## Minimum argon flow to avoid SiO condensation

A silicon melt in a silica crucible releases SiO into the argon that sweeps the growth chamber. Let $\dot n_{\mathrm{SiO}}$ be the molar rate of this release, $\dot n_{\mathrm{Ar}}$ the molar rate at which pure argon is supplied, and $P$ the total gas pressure. A surface in the chamber has a condensation pressure $p^*$: the SiO partial pressure at which the gas is in equilibrium with a condensate of overall composition SiO, at the temperature of that surface and the total pressure $P$. The case of interest is $0<p^*<P$.

The gas is well mixed, which means that its mole fractions are the same everywhere in the chamber and in the outlet. The surface then stays clean if and only if

$$
\dot n_{\mathrm{Ar}}\;\ge\;\dot n_{\mathrm{min}},\qquad 
\dot n_{\mathrm{min}}=\dot n_{\mathrm{SiO}}\,\frac{P-p^*}{p^*}.
$$

Two derivations follow. The first tracks the composition of the chamber gas in time and compares the SiO partial pressure with $p^*$. The second minimises the Gibbs energy of a fixed amount of argon and SiO, with the amount of condensate as the variable.

### First derivation: filling and flushing the chamber

**The gas inventory.** The free volume $V$ of the chamber is fixed, the pressure is uniform and constant, and the temperature field $T(\mathbf r)$ is steady. For an ideal gas the total amount of gas in the chamber is

$$
N=\int\frac{P}{R\,T(\mathbf r)}\,dV=\frac{PV}{R\,T_m},\qquad 
\frac1{T_m}=\frac1V\int\frac{dV}{T(\mathbf r)} .
$$

This amount is constant in time. Composition enters neither expression, so $N$ stays the same while SiO accumulates.

**The outflow.** As long as nothing condenses, constancy of $N$ requires the total outflow to equal the total supply,

$$
\dot n_{\mathrm{tot}}=\dot n_{\mathrm{Ar}}+\dot n_{\mathrm{SiO}} .
$$

Let $x(t)$ be the mole fraction of SiO. The outlet gas has the composition of the chamber gas, so SiO leaves at the rate $\dot n_{\mathrm{tot}}\,x$. The SiO balance is

$$
N\frac{dx}{dt}=\dot n_{\mathrm{SiO}}-\dot n_{\mathrm{tot}}\,x .
$$

**The solution.** The chamber is filled with pure argon at the start, $x(0)=0$. With constant supply rates the solution is

$$
x(t)=x_\infty\left(1-e^{-\dot n_{\mathrm{tot}}t/N}\right),\qquad 
x_\infty=\frac{\dot n_{\mathrm{SiO}}}{\dot n_{\mathrm{Ar}}+\dot n_{\mathrm{SiO}}} .
$$

The mole fraction rises monotonically and stays below $x_\infty$ at every finite time. By Dalton's law the SiO partial pressure is $p(t)=x(t)P$. It is the same at every surface, whatever the temperature there, because $x$ and $P$ are both uniform.

**The condensation rule.** The surface collects condensate when $p>p^*$, and a clean surface collects none when $p\le p^*$. This rule is a premise of the first derivation.

**Sufficiency.** Suppose $x_\infty P\le p^*$. Then $p(t)<x_\infty P\le p^*$ at every finite time, and the surface stays clean throughout the run. The supposition can be rewritten step by step:

$$
\begin{aligned}
\frac{\dot n_{\mathrm{SiO}}P}{\dot n_{\mathrm{Ar}}+\dot n_{\mathrm{SiO}}}&\le p^*\\
\dot n_{\mathrm{SiO}}P&\le p^*\dot n_{\mathrm{Ar}}+p^*\dot n_{\mathrm{SiO}}\\
\dot n_{\mathrm{SiO}}(P-p^*)&\le p^*\dot n_{\mathrm{Ar}} .
\end{aligned}
$$

The second line follows by multiplication with a positive sum of rates. Division of the third line by $p^*>0$ gives $\dot n_{\mathrm{Ar}}\ge\dot n_{\mathrm{min}}$. Every step is reversible.

**Necessity.** Suppose instead that $\dot n_{\mathrm{Ar}}<\dot n_{\mathrm{min}}$. The same reversible steps give $x_\infty P>p^*$. While the surface is clean, $x(t)$ follows the solution above, and $p$ reaches $p^*$ at the finite time

$$
t_c=-\frac{N}{\dot n_{\mathrm{tot}}}\ln\!\left(1-\frac{p^*}{x_\infty P}\right).
$$

The argument of the logarithm lies between 0 and 1, so $t_c$ is positive. Just after $t_c$ a still clean surface would face $p>p^*$, and condensation begins. A flow below $\dot n_{\mathrm{min}}$ therefore cannot keep the surface clean for a run longer than $t_c$. This completes the first derivation.

**Values for a large hot zone.** Take a model hot zone for crystals of 300 mm diameter, with an assumed high total release of 3 × 10⁻⁴ mol/s SiO. The surface at risk has an assumed condensation pressure of 10 Pa, and the chamber runs at 2000 Pa. The minimum argon flow is

$$
\dot n_{\mathrm{min}}=\dot n_{\mathrm{SiO}}\frac{P-p^*}{p^*},
$$

which evaluates to 0.0597 mol/s. With the standard litre defined at 273.15 K and 101325 Pa, this is 80.3 standard litres per minute. The same release and the same $p^*$ at other chamber pressures give the following values.

| Total pressure (Pa) | Minimum argon flow (mol/s) | Minimum argon flow (standard litres per minute) |
|---|---|---|
| 1000 | 0.0297 | 39.9 |
| 2000 | 0.0597 | 80.3 |
| 4000 | 0.120 | 161 |

At fixed release and fixed $p^*$, the required flow rises linearly with $P$, with slope $\dot n_{\mathrm{SiO}}/p^*$. The total outflow at the threshold is

$$
\dot n_{\mathrm{min}}+\dot n_{\mathrm{SiO}}=\dot n_{\mathrm{SiO}}\frac{P}{p^*} .
$$

At an outlet temperature $T_{\mathrm{out}}$ this corresponds to the volume flow

$$
\dot V=\frac{R\,T_{\mathrm{out}}}{P}\,\dot n_{\mathrm{SiO}}\frac{P}{p^*}=\frac{\dot n_{\mathrm{SiO}}\,R\,T_{\mathrm{out}}}{p^*},
$$

from which $P$ has cancelled. A lower chamber pressure thus reduces the moles of argon required, while the volume that the outlet must carry per second at the threshold stays the same.

Replacing $P-p^*$ by $P$ in the formula for $\dot n_{\mathrm{min}}$ overstates the argon requirement by $\dot n_{\mathrm{SiO}}$, a relative excess of $p^*/(P-p^*)$. In the model at 2000 Pa this excess is 0.503 %.

Now let the argon supply be 0.03 mol/s, which lies below the threshold at 2000 Pa. With an assumed free volume of 1 m³ and an assumed mean temperature $T_m$ of 1000 K, the chamber holds 0.241 mol of gas. The SiO partial pressure reaches $p^*$ after $t_c$ = 5.58 s.

How does the argon flow decide whether the SiO partial pressure ever reaches $p^*$? The plot shows $p(t)$ for three argon flows, with the release held at 3 × 10⁻⁴ mol/s, the chamber pressure at 2000 Pa, the free volume at 1 m³ and $T_m$ at 1000 K. At 0.03 mol/s the curve crosses $p^*$, and its continuation beyond the crossing is the course without condensation; at $\dot n_{\mathrm{min}}$ the pressure approaches $p^*$ from below, and at twice that flow it levels off well under $p^*$.

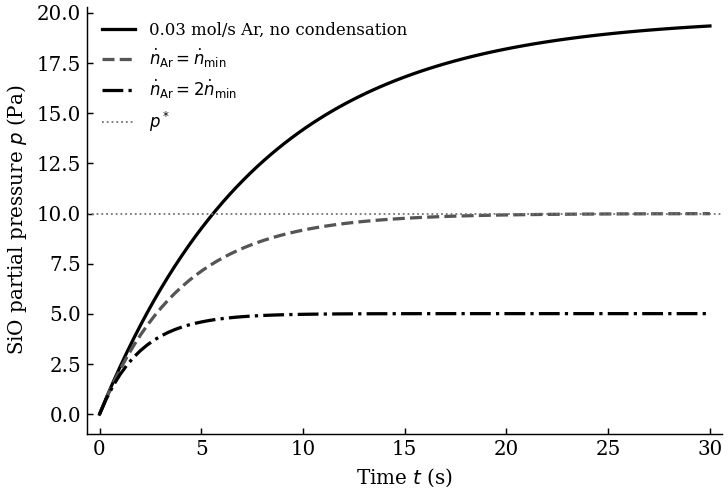

### Second derivation: minimum of the Gibbs energy

**A closed system that represents the flow.** Consider steady operation over a time interval $\tau$. The supplies during this interval are

$$
a=\dot n_{\mathrm{Ar}}\tau,\qquad s=\dot n_{\mathrm{SiO}}\tau,
$$

with $a>0$ and $s>0$. Let $\xi$ be the number of moles of SiO that condense on the surface in the same interval, with $0\le\xi<s$. Since the gas inventory is steady, the gas that leaves contains $a$ moles of argon and $s-\xi$ moles of SiO. The gas is well mixed, so this is also the composition that the surface meets.

Bring this gas and the condensate together in a closed cylinder at the surface temperature $T$ and the pressure $P$. The totals $a$ and $s$ are fixed, and $\xi$ is the one free variable. At fixed $T$ and $P$, a spontaneous change lowers the Gibbs energy, and equilibrium is its minimum.

**The Gibbs energy.** Let $p^\circ$ be the standard pressure, and let $\mu_{\mathrm{Ar}}^\circ$ and $\mu_{\mathrm{SiO}}^\circ$ be the standard chemical potentials of the two ideal gases at $T$. Let $\mu_c$ be the chemical potential of the condensate per mole of SiO. Then

$$
\begin{aligned}
G(\xi)={}&a\left[\mu_{\mathrm{Ar}}^\circ+RT\ln\frac{P\,a}{p^\circ(a+s-\xi)}\right]\\
&+(s-\xi)\left[\mu_{\mathrm{SiO}}^\circ+RT\ln\frac{P\,(s-\xi)}{p^\circ(a+s-\xi)}\right]+\xi\,\mu_c .
\end{aligned}
$$

The definition of $p^*$ as an equilibrium pressure fixes $\mu_c$:

$$
\mu_c=\mu_{\mathrm{SiO}}^\circ+RT\ln\frac{p^*}{p^\circ} .
$$

Write $u=s-\xi$ for the SiO left in the gas. After insertion of $\mu_c$, the terms that depend on $\xi$ are

$$
\frac{G(\xi)}{RT}=\text{const}+u\ln u-(a+u)\ln(a+u)-\xi\ln\frac{P}{p^*} .
$$

The standard potentials have become part of the constant, and so has $p^\circ$. The last term is the change in Gibbs energy, divided by $RT$, when $\xi$ moles of pure SiO gas at pressure $P$ condense. The two terms before it contain the loss of mixing entropy as SiO is removed from the argon.

**The slope.** Since $du/d\xi=-1$,

$$
\begin{aligned}
\frac1{RT}\frac{dG}{d\xi}
&=-(\ln u+1)+\bigl(\ln(a+u)+1\bigr)-\ln\frac{P}{p^*}\\
&=-\ln\frac{P\,(s-\xi)}{p^*\,(a+s-\xi)} .
\end{aligned}
$$

**The curvature.** A second differentiation gives

$$
\frac1{RT}\frac{d^2G}{d\xi^2}=\frac1u-\frac1{a+u}=\frac{a}{(s-\xi)(a+s-\xi)}>0 .
$$

The Gibbs energy is strictly convex in $\xi$. The sign of its slope at $\xi=0$ therefore decides whether the clean state is the minimum.

**The clean case.** If the slope at $\xi=0$ is zero or positive, convexity makes $G(\xi)>G(0)$ for every $\xi>0$. No amount of condensate can then form spontaneously. If the slope is negative, a small amount of condensation lowers $G$, and the clean state is unstable. The surface stays clean if and only if

$$
-\ln\frac{P\,s}{p^*(a+s)}\ge0 .
$$

The argument of the logarithm must not exceed 1, so $Ps\le p^*(a+s)$, which is

$$
a\ge s\,\frac{P-p^*}{p^*} .
$$

Division by $\tau$ turns $a$ and $s$ back into flows and gives $\dot n_{\mathrm{Ar}}\ge\dot n_{\mathrm{min}}$. The interval $\tau$ has dropped out, as has the surface temperature except through $p^*$. This completes the second derivation.

**The amount condensed below the threshold.** For $\dot n_{\mathrm{Ar}}<\dot n_{\mathrm{min}}$ the slope is negative at $\xi=0$ and tends to $+\infty$ as $\xi\to s$. The minimum lies between these ends, where the slope vanishes:

$$
P\,u=p^*(a+u)\quad\Longrightarrow\quad u=\frac{a\,p^*}{P-p^*} .
$$

With $\xi=s-u$, the fraction of the released SiO that condenses is

$$
\frac{\xi}{s}=1-\frac{a\,p^*}{s\,(P-p^*)}=1-\frac{\dot n_{\mathrm{Ar}}}{\dot n_{\mathrm{min}}} .
$$

This holds when the well-mixed gas reaches equilibrium with the surface. The fraction falls linearly with the argon flow and vanishes at $\dot n_{\mathrm{min}}$, in agreement with the threshold.

In the model hot zone at 2000 Pa, an argon supply of 0.03 mol/s gives a condensed fraction of 0.497. The corresponding deposition rate is 1.49 × 10⁻⁴ mol/s. The remaining SiO leaves with the argon at a partial pressure equal to $p^*$.

### What each route assumes

**Premises common to both.** The two routes share the description of the gas:

- Argon enters free of SiO and neither reacts nor condenses.
- SiO enters the gas at the rate $\dot n_{\mathrm{SiO}}$. It leaves through the outlet or as condensate on the surface considered, and no gas reaction creates or consumes it.
- The gas is ideal, and its pressure and mole fractions are uniform.
- The condensation pressure satisfies $0<p^*<P$ and belongs to the temperature of the surface considered.

Uniform composition links the supply rates to the partial pressure at the surface.  If several surfaces have different condensation pressures, all of them meet the same $p$, and all stay clean if and only if the inequality holds with the smallest $p^*$.

**Premises of the first route.** The balance in time needs a fixed gas volume, a steady temperature field, constant supply rates and a chamber that starts with pure argon. It takes the condensation rule as given: deposition for $p>p^*$, none on a clean surface for $p\le p^*$. Deposition thus begins without any required supersaturation. The route uses neither chemical potentials nor the condition that the gas reaches equilibrium with the surface. In return for its premises about time it yields $t_c$ and shows that a sufficient flow protects the surface during the start of the run as well.

**Premises of the second route.** The closed system represents steady operation, so this route makes no statement about the start of the run. It needs a uniform surface temperature and a condensate whose chemical potential $\mu_c$ does not depend on the amount deposited. Surface energy is left out of $G$, and a condensation that lowers $G$ is taken to proceed. Under these premises the condensation rule is a result: the slope of $G$ is $-RT\ln(p/p^*)$, which is negative when $p>p^*$. The condensed fraction requires the further premise that equilibrium with the surface is reached.

**Where the routes are independent.** Both use conservation of argon and SiO. The first reaches the threshold from the long-time limit of a differential equation and a rule for deposition. The second reaches it from the convexity of a thermodynamic potential, without a time-dependent balance and without that rule as a premise.